# Capacity of a memory with one-way retention errors

## Statement

A memory of $n$ binary cells is written, left for a fixed storage time and then read. Three premises define it.

1. **One-way loss.** A cell written as 0 is read as 0. A cell written as 1, the vulnerable state, is read as 0 with probability $p$ and as 1 with probability $1-p$. Writing and reading add no errors of their own.
2. **Equal and independent cells.** The probability $p$ is the same for every cell, with $0<p<1$, and different cells flip independently.
3. **No side information.** The writer does not know which cells will flip. The reader has the $n$ read bits and no other record of the flips. Both know $p$ and the code.

A *code* assigns a stored word of $n$ bits to each of $M$ equally likely messages. Its decoder assigns to each read word one message or a declaration of failure. The *rate* is $(\log_2 M)/n$ bits per cell, and the *error probability* $\varepsilon$ is the probability, averaged over the messages, that the decoder does not return the message written. The *capacity* $C$ is the supremum of the rates at which $\varepsilon\to0$ can be achieved as $n\to\infty$.

**Result.** With the abbreviations

$$s=p^{p/(1-p)},\qquad z=(1-p)\,s,$$

the capacity in bits per cell is

$$C=\log_2(1+z)=\log_2\!\left[1+(1-p)\,p^{p/(1-p)}\right].\tag{1}$$

It is reached when the fraction of cells written in the vulnerable state is

$$q^*=\frac{s}{1+z}=\frac{1}{1-p+p^{-p/(1-p)}},\tag{2}$$

so that the mean fraction read as 1 is $r^*=(1-p)q^*=z/(1+z)$. The vulnerable state is stored less than half the time:

$$\frac1e<q^*<\frac12 .\tag{3}$$

Below, $\ln$ is the natural logarithm, and $h(x)=-x\log_2x-(1-x)\log_2(1-x)$ is the binary entropy in bits.

## Values for a dissolving silver filament

Take a model crosspoint array in which state 1 is a cell with an Ag filament bridging a GeS₂ layer, and state 0 is a cell without one. The model assumes that filaments dissolve independently during storage, with the same probability in every cell, that none forms unaided, and that writing and reading are error-free. Premises 1 and 2 then hold, with $p$ the probability that a filament has dissolved by the time of reading. The numbers below belong to this model.

For $p$ = 0.1, the abbreviations are $s$ = 0.7743 and $z$ = 0.6968. The capacity is **0.7628 bits per cell**. It is reached by forming filaments in a fraction $q^*$ = 0.4563 of the cells, and on average a fraction $r^*$ = 0.4107 of the cells still holds a filament when read.

Independent, equally likely stored bits carry a mutual information of $I(1/2)$ = 0.7583 bits per cell, by Eq. (4) below. This falls short of the capacity by 0.0046 bits per cell.

If filaments are further assumed to dissolve at a constant rate $1/\tau$, then $p=1-e^{-t/\tau}$ after a storage time $t$. Equations (1), (2) and (4) give the following values.

| $p$ | $t/\tau$ | $C$ (bits per cell) | $q^*$ | $I(1/2)$ (bits per cell) |
|---|---|---|---|---|
| 0.01 | 0.0101 | 0.9598 | 0.4908 | 0.9595 |
| 0.1 | 0.105 | 0.7628 | 0.4563 | 0.7583 |
| 0.5 | 0.693 | 0.3219 | 0.4000 | 0.3113 |
| 0.9 | 2.30 | 0.0548 | 0.3730 | 0.0519 |

## First derivation: maximum of the mutual information

**Reduction to one cell.** Under the three premises the memory is a discrete memoryless channel, used once per cell. Shannon's coding theorem for such a channel states that the capacity is the maximum, over the distribution of the input $X$, of the mutual information between $X$ and the output $Y$:

$$I=H(Y)-H(Y|X).$$

Here $H(Y)$ is the entropy of the read bit, and $H(Y|X)$ is its entropy given the stored bit. The input distribution has one parameter, the probability $q$ of writing a 1.

**The two entropies.** A 1 is read when a 1 was written and has survived. This has probability $r=(1-p)q$, so $H(Y)=h(r)$. A stored 0 leaves no uncertainty in the read bit, and a stored 1 leaves $h(p)$, so $H(Y|X)=q\,h(p)$. Therefore

$$I(q)=h\big((1-p)q\big)-q\,h(p).\tag{4}$$

**The stationary point.** Since $h'(x)=\log_2[(1-x)/x]$, the first two derivatives are

$$I'(q)=(1-p)\log_2\frac{1-r}{r}-h(p),\qquad I''(q)=-\frac{1-p}{q\,(1-r)\ln2}.$$

The second derivative is negative for $0<q<1$. Hence $I$ is strictly concave, and a stationary point inside this interval is its unique maximum. The condition $I'=0$ reads

$$\log_2\frac{r}{1-r}=-\frac{h(p)}{1-p}.$$

By the definition of $h$, the right side is

$$-\frac{h(p)}{1-p}=\log_2(1-p)+\frac{p}{1-p}\log_2p=\log_2z.\tag{5}$$

The condition is thus $r/(1-r)=z$, with the solution

$$r^*=\frac{z}{1+z},\qquad q^*=\frac{r^*}{1-p}=\frac{s}{1+z}.$$

Because $0<s<1$ and $z>0$, this $q^*$ lies between 0 and 1. Dividing numerator and denominator by $s$ gives the second form of Eq. (2).

**The value at the maximum.** With $q=r/(1-p)$, Eq. (5) turns Eq. (4) into

$$I=h(r)+r\log_2z.$$

At the maximum, $\log_2r^*=\log_2z-\log_2(1+z)$ and $\log_2(1-r^*)=-\log_2(1+z)$. Therefore

$$h(r^*)=-r^*\log_2z+\log_2(1+z).$$

The terms in $\log_2z$ cancel in $I$, which leaves $C=\log_2(1+z)$. This is Eq. (1).

## Second derivation: counting words

This route starts from the definition of capacity and treats whole words. It bounds the number of messages from above, and then shows that codes exist whose rates approach the bound.

The *weight* of a word is its number of ones. A word $\mathbf x$ *covers* a word $\mathbf y$ if $\mathbf x$ has a 1 wherever $\mathbf y$ has one. By premise 1, the stored word covers the read word.

### Probability of a read word

Let the stored word $\mathbf x$ have weight $w$. A particular read word $\mathbf y$ of weight $k$, covered by $\mathbf x$, arises when $k$ specified ones survive and the other $w-k$ are lost. By premise 2 its probability is

$$P(\mathbf y|\mathbf x)=(1-p)^kp^{\,w-k}=z^k\,p^{\,\delta},\qquad \delta=w-\frac{k}{1-p}.\tag{6}$$

The second form follows from $z^k=(1-p)^kp^{kp/(1-p)}$, because the exponents of $p$ add up to $kp/(1-p)+\delta=w-k$.

The number $k$ of survivors is binomial, with mean $(1-p)w$ and variance $wp(1-p)$. Hence $\delta$ has mean zero and variance $wp/(1-p)$, which is at most $np/(1-p)$. Put $\Delta=n^{2/3}$, and call a reading *regular* if $|\delta|\le\Delta$. By Chebyshev's inequality, for any stored word, the probability of an irregular reading is at most

$$\eta=\frac{np}{(1-p)\Delta^2}=\frac{p}{(1-p)\,n^{1/3}}.$$

This tends to zero as $n\to\infty$, and so does $\Delta/n$.

### Upper bound on the number of messages

Give each possible read word the measure $z^k$, where $k$ is its weight. By the binomial theorem, the total measure of all $2^n$ words is

$$\sum_{k=0}^nT_k=(1+z)^n,\qquad T_k=\binom nk z^k.\tag{7}$$

Consider any code. Let $D_m$ be the set of read words decoded as message $m$, and let $\varepsilon_m$ be the error probability for that message. For a regular reading, Eq. (6) gives $P(\mathbf y|\mathbf x)\le p^{-\Delta}z^k$. Splitting the correct decodings into irregular and regular readings gives

$$1-\varepsilon_m\le\eta+p^{-\Delta}\sum_{\mathbf y\in D_m}z^{k(\mathbf y)}.$$

The sets $D_m$ are disjoint, so their measures add up to at most $(1+z)^n$. Averaging over the $M$ messages yields

$$1-\varepsilon\le\eta+\frac{p^{-\Delta}(1+z)^n}{M}.\tag{8}$$

Suppose that $M\ge2^{nR}$ with a fixed $R>\log_2(1+z)$. Then $(1+z)^n/M$ falls exponentially in $n$, while the logarithm of $p^{-\Delta}$ grows as $n^{2/3}$. The right side of Eq. (8) tends to zero, so $\varepsilon\to1$. It follows that $C\le\log_2(1+z)$.

### Codes that approach the bound

Draw the $M$ stored words independently and uniformly from the $\binom nw$ words of a fixed weight $w$. The decoder lists the messages whose words cover the read word. It returns the message if the list has one entry, and declares failure otherwise. The message written is on the list, so an error requires a second message whose word covers the read word.

A given read word of weight $k$ is covered by $\binom{n-k}{w-k}$ words of weight $w$. The words of the other messages are independent of the read word, so each covers it with probability

$$\pi_k=\frac{\binom{n-k}{w-k}}{\binom nw}=\frac{\binom wk}{\binom nk}.$$

The union bound over the $M-1$ other messages limits the error probability, averaged over the draw of the code, to

$$\bar\varepsilon\le\sum_{k=0}^{w}\binom wk(1-p)^kp^{\,w-k}\,\min\!\big[1,(M-1)\pi_k\big].\tag{9}$$

By Eq. (6), $\binom wk z^kp^{\delta}$ is the probability of $k$ survivors and cannot exceed 1. For a regular reading this gives $\binom wk\le z^{-k}p^{-\Delta}$, and so

$$\pi_k\le\frac{p^{-\Delta}}{T_k}.\tag{10}$$

The weight $w$ is now chosen to put $k$ near the largest term of the sum (7). Successive terms have the ratio

$$\frac{T_{k+1}}{T_k}=\frac{z\,(n-k)}{k+1}.\tag{11}$$

This ratio decreases with $k$. It is at least 1 when $k+1\le(n+1)r^*$, where $r^*$ stands for $z/(1+z)$. The largest term therefore has the index $k_0=\lfloor(n+1)r^*\rfloor$. As the sum has $n+1$ terms,

$$T_{k_0}\ge\frac{(1+z)^n}{n+1}.$$

The mean number of survivors is $(1-p)w$, so take

$$w=\lfloor nq^*\rfloor,\qquad q^*=\frac{r^*}{1-p}=\frac{s}{1+z}.$$

This weight is admissible because $q^*<s<1$. It satisfies $|(1-p)w-k_0|<2$, so every regular reading has $|k-k_0|\le\Delta+2$.

Throughout this window $k/n\to r^*$, and the ratio (11) tends uniformly to $z(1-r^*)/r^*=1$. For large enough $n$ it lies between $1/2$ and $2$, which gives $T_k\ge2^{-(\Delta+2)}T_{k_0}$. Insert this in Eq. (10). In Eq. (9), the irregular readings contribute at most $\eta$, and the result is

$$\bar\varepsilon\le\eta+\frac{M\,(n+1)\,2^{\Delta+2}\,p^{-\Delta}}{(1+z)^n}.\tag{12}$$

For $M=\lceil2^{nR}\rceil$ with a fixed positive $R<\log_2(1+z)$, the factor $M/(1+z)^n$ falls exponentially in $n$. The logarithm of the remaining factors grows as $n^{2/3}$, so $\bar\varepsilon\to0$. At each $n$, at least one code has an error probability no greater than the average. Hence $C\ge\log_2(1+z)$, and with the upper bound this proves Eq. (1).

### Necessity of the fraction $q^*$

Suppose that all words of a code have one weight $w$, with $w/n\to q\ne q^*$. Regular readings then have $k/n\to(1-p)q\ne r^*$. On the outer half of the way from $k_0$ to such a $k$, the ratio (11) stays away from 1 by a fixed margin, and the number of steps is proportional to $n$. Thus $T_k\le e^{-cn}T_{k_0}$ for some $c>0$ and all large $n$.

The measure enters the proof of Eq. (8) through the regular readings alone. For such codes, $(1+z)^n$ in that equation can therefore be replaced by $(n+1)e^{-cn}(1+z)^n$. Their rate with vanishing error is at most $C-c/\ln2$, which singles out the fraction (2).

## Bounds on the optimal fraction

Both derivations end in Eq. (2). To prove Eq. (3), write

$$\frac1{q^*}=1-p+e^u,\qquad u=-\frac{p\ln p}{1-p}.$$

**Upper bound.** For $0<p<1$ one has $-\ln p>1-p$, so $u>p$. Then $e^u>1+u>1+p$, which gives $1/q^*>2$.

**Lower bound.** Put $p=e^{-2v}$ with $v>0$. Then $u=\sqrt p\;v/\sinh v$, which is less than $\sqrt p$. With $a=\sqrt p$ it follows that $1/q^*<1-a^2+e^a$. The right side increases with $a$, since its derivative obeys $e^a-2a>1-a>0$, and it equals $e$ at $a=1$. Hence $1/q^*<e$.

**Limits.** As $p\to0$, $u\to0$ and $z\to1$, so $q^*\to1/2$ and $C\to1$. As $p\to1$, $u\to1$ and $z\to0$, so $q^*\to1/e$ and $C\to0$. Neither bound in Eq. (3) can be replaced by a tighter constant.

The plot below shows the capacity $C$ and the mutual information $I(1/2)$, both in bits per cell, together with the optimal fraction $q^*$, as functions of the loss probability $p$. While $C$ falls from 1 to 0, $q^*$ moves only from $1/2$ to $1/e$. Equally likely stored bits therefore lose little in absolute terms, and $I(1/2)$ runs just below $C$ over the whole range.

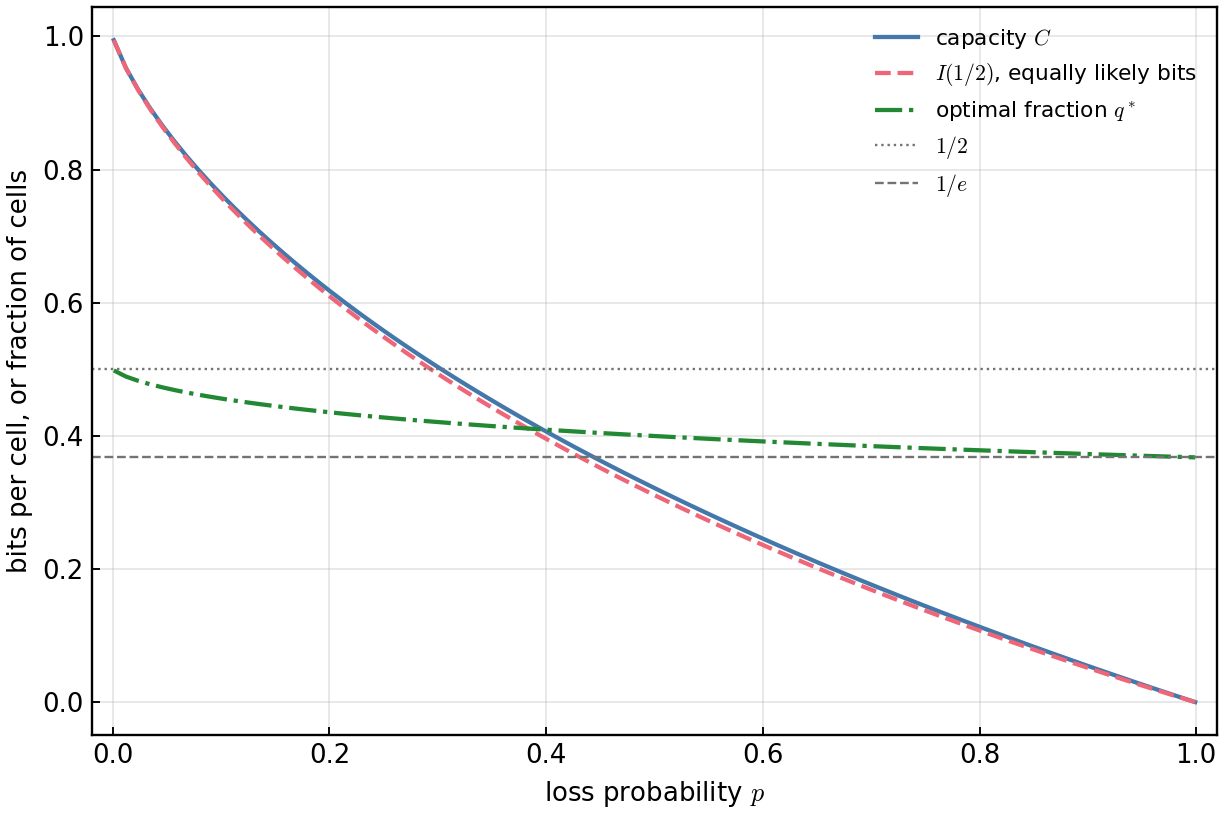

## What each route assumes

Both routes rest on premises 1 to 3 and on a definition of capacity in which $n\to\infty$ and the error probability tends to zero. Neither uses the mechanism of the loss: the filament and the storage time enter through $p$.

**The first route** takes Shannon's coding theorem as given, both the existence of codes below the maximum of $I$ and their absence above it. Premises 2 and 3 are the conditions of that theorem, and they reduce the problem to one cell. Premise 1 fixes the two entropies in Eq. (4). The rest is differential calculus, with strict concavity making the optimum unique. In this route $q^*$ is the probability of writing a 1 in a single cell.

**The second route** uses neither entropy nor the coding theorem. Its tools are the binomial theorem, Chebyshev's inequality and the union bound. Premise 2 supplies the product in Eq. (6) and the variance of $\delta$. Premise 3 makes the stored word a function of the message, and the decoded message a function of the read word. Premise 1 enters Eq. (6) and also guarantees that the message written is on the decoder's list. In this route $q^*$ fixes the weight of every stored word. The existence of a good code follows from an average, without the code being exhibited.

Because Eq. (9) holds at finite $n$, the second route also bounds the error of a finite block. For the filament model with $p$ = 0.1, take $n$ = 500 cells, so that $w$ = 228, and let them store 320 bits, a rate of 0.64 bits per cell. The right side of Eq. (9) is then 1.4 × 10⁻⁴, and some code of this length and rate has an error probability no greater than that bound.

For the existence of codes, the second route allows premise 2 to be weakened to independent flips with probabilities $p_i\le p$ that differ between cells. Draw for each cell an independent number, uniform between 0 and 1. Form one read word by erasing each stored 1 whose number is below $p_i$, and another by erasing each one whose number is below $p$. The first word covers the second, so its decoding list is contained in that of the second and still holds the message written. The error probability therefore does not rise. In the filament model with a constant dissolution rate, a code with this list decoder, designed for a storage time $t$, keeps its error bound at every shorter time.